Dear Ines,

Oxide trenches lie beside nitride, and a ceria slurry removes oxide $S$ = 30 times as fast as nitride at equal pressure and speed. Oxide covers the area fraction $D$ = 0.5, and the mean pressure on the pattern is $P$ = 20 kPa. The dishing $d$ is the depth of the oxide surface below the nitride surface. How does its steady value respond to each of these changes?

1. The pad stiffness is doubled.
2. The sliding speed is doubled.
3. The selectivity $S$ rises to 60.
4. The oxide fraction $D$ rises to 0.8, with $S$ back at 30.
5. In the layout of change 4, $S$ rises to 60.
6. In the layout of change 4, with $S$ = 30, the pressure is set so that the original dishing returns. Which pressure is needed, and what happens to the nitride removal rate?

## The balance behind the answer

I treat the pad as a Winkler foundation: independent springs whose pressure is $k$ times their local compression. For this model pad I assume $k$ = 1 kPa/nm. Each material has a flat surface at one height, and both touch the pad. Over the recessed oxide the compression is smaller by $d$, so the nitride pressure $p_n$ and the oxide pressure $p_o$ obey

$$p_n-p_o=kd,\qquad (1-D)\,p_n+D\,p_o=P .$$

The second equation is the load balance. Together they give

$$p_n=P+Dkd,\qquad p_o=P-(1-D)kd .$$

Removal follows Preston's law: the nitride rate is $Kvp_n$ and the oxide rate is $SKvp_o$, with sliding speed $v$ and constant $K$ and $S>1$. The recess therefore grows as

$$\frac{\mathrm{d}d}{\mathrm{d}t}=Kv\left\{(S-1)P-[D+(1-D)S]\,kd\right\}.$$

Setting the right side to zero gives the steady dishing

$$d_{ss}=\frac{P}{k}\,\frac{S-1}{D+(1-D)S}=\frac{P}{k}\,\frac{1}{(1-D)+\dfrac{1}{S-1}} .$$

The steady pressures are

$$p_o=\frac{P}{D+(1-D)S},\qquad p_n=Sp_o .$$

Since $p_o>0$, the assumed contact with the oxide is consistent. The result holds for $0<D<1$ while nitride and oxide fill both remain.

For the starting case, $d_{ss}$ = 37.4 nm, with 1.29 kPa on the oxide and 38.7 kPa on the nitride.

## Prediction by reasoning

**Change 1, stiffer pad.** In the steady state the two removal rates are equal, so $p_n=Sp_o$. This ratio and the load balance fix both pressures without any reference to $k$. Their difference $kd$ is thus fixed too. Twice the stiffness produces it with half the recess: the dishing halves.

**Change 2, higher speed.** Speed multiplies both removal rates by the same factor. The pressures that make them equal stay the same, and so does the dishing. What changes is the time needed to reach it, which halves.

**Change 3, higher selectivity.** A faster oxide must carry less pressure to keep pace with the nitride, so the recess deepens. The room for this is limited. The expression for $p_o$ can be rearranged to

$$d_{ss}=\frac{P}{k(1-D)}\left(1-\frac{p_o}{P}\right).$$

For $S\to\infty$ the oxide pressure vanishes and the dishing tends to $P/[k(1-D)]$, the state in which nitride carries the whole load. At the start $p_o/P$ is 6.45 %, so the dishing is already within that percentage of its limit. I expect a small increase.

**Change 4, more oxide.** Less nitride is left to carry the load. Its pressure rises, and a larger pressure difference needs a deeper recess. At infinite selectivity the factor would be the ratio of the nitride fractions, 2.50. At finite $S$ the same positive term $1/(S-1)$ is added to both nitride fractions, which brings their ratio closer to one. The increase is therefore somewhat below that factor.

**Change 5, higher selectivity in the dense layout.** The sign is that of change 3, but the relative effect is larger. Raising $S$ takes the same amount off $1/(S-1)$ in both layouts, and here it comes off a smaller denominator.

**Change 6, compensation by pressure.** Dishing is proportional to $P$, so the pressure must fall by the factor by which change 4 raised the dishing. The nitride rate follows from $p_n-p_o=kd$ and $p_n=Sp_o$:

$$p_n=\frac{S}{S-1}\,kd_{ss}.$$

At fixed $k$ and $S$, the steady nitride pressure depends on the dishing alone. Restoring the dishing at unchanged speed also restores the nitride removal rate.

## Prediction by calculation

The signs for selectivity and layout follow from the derivatives

$$\frac{\partial d_{ss}}{\partial S}=\frac{P}{k}\,\frac{1}{[D+(1-D)S]^2},\qquad
\frac{\partial d_{ss}}{\partial D}=\frac{P}{k}\,\frac{(S-1)^2}{[D+(1-D)S]^2}.$$

Both are positive. Because the changes are finite, I evaluate the full formula for the sizes:

| Change | Compared with | $d_{ss}$ before (nm) | $d_{ss}$ after (nm) | Ratio |
|---|---|---:|---:|---:|
| 1. Stiffness doubled | start | 37.4 | 18.7 | 0.500 |
| 2. Speed doubled | start | 37.4 | 37.4 | 1 |
| 3. $S$ raised | start | 37.4 | 38.7 | 1.03 |
| 4. $D$ raised | start | 37.4 | 85.3 | 2.28 |
| 5. $S$ raised at high $D$ | change 4 | 85.3 | 92.2 | 1.08 |
| 6. Pressure lowered at high $D$ | change 4 | 85.3 | 37.4 | 0.439 |

For change 2, the growth equation with $d=0$ at $t=0$ has the solution

$$d(t)=d_{ss}\left(1-e^{-t/\tau}\right),\qquad
\tau=\frac{1}{Kvk\,[D+(1-D)S]} .$$

I assume a nitride rate $KvP$ of 0.1 nm/s at the starting pressure and speed. Then $\tau$ is 12.9 s at the original speed and 6.45 s at the doubled speed.

Changes 3 and 5 use the same step in $S$, yet the dishing grows by 3.39 % in the original layout and by 8.08 % in the dense one. The response to selectivity thus depends on the layout in which it is measured.

In the dense layout ($D$ = 0.8) the dishing still rises visibly between $S$ = 30 and $S$ = 60, whereas in the original layout ($D$ = 0.5) it is already nearly level there. The plot shows the steady dishing $d_{ss}$ against $S$ for both layouts, with $P$ = 20 kPa and $k$ = 1 kPa/nm held fixed. The horizontal lines mark the limits for $S\to\infty$, which the dense layout approaches more slowly.

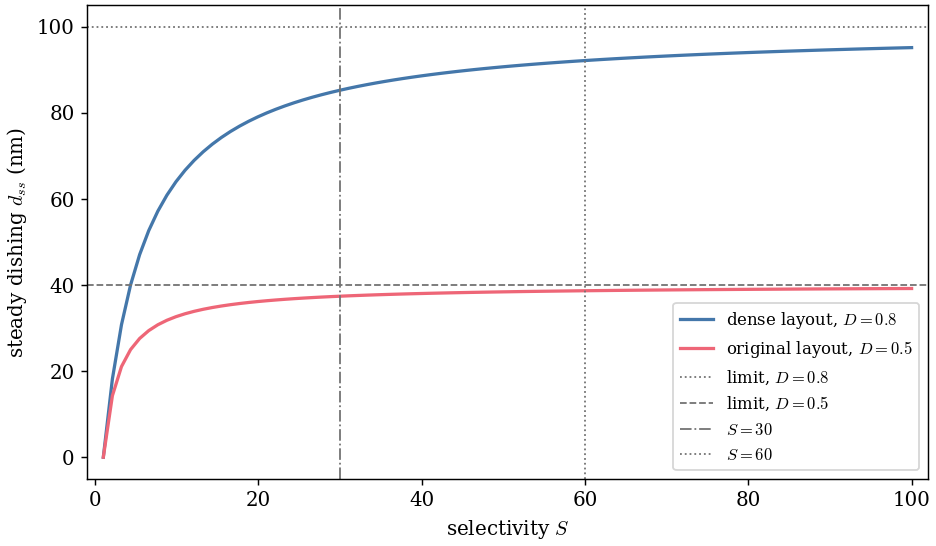

For change 6 the required pressure is 8.77 kPa. With the same assumed nitride rate, the steady nitride removal runs as follows:

- start: 0.194 nm/s
- change 4: 0.441 nm/s
- change 6: 0.194 nm/s

The denser layout raises dishing and nitride loss rate by one common factor, and the lower pressure takes both back.

A test on your side can check the model. Double the speed at fixed pressure and polish for several $\tau$: a shift in the steady dishing would contradict the model with constant $S$ and $k$. Then change the pressure at fixed speed: the steady dishing must change in proportion.

Yours,
Tomas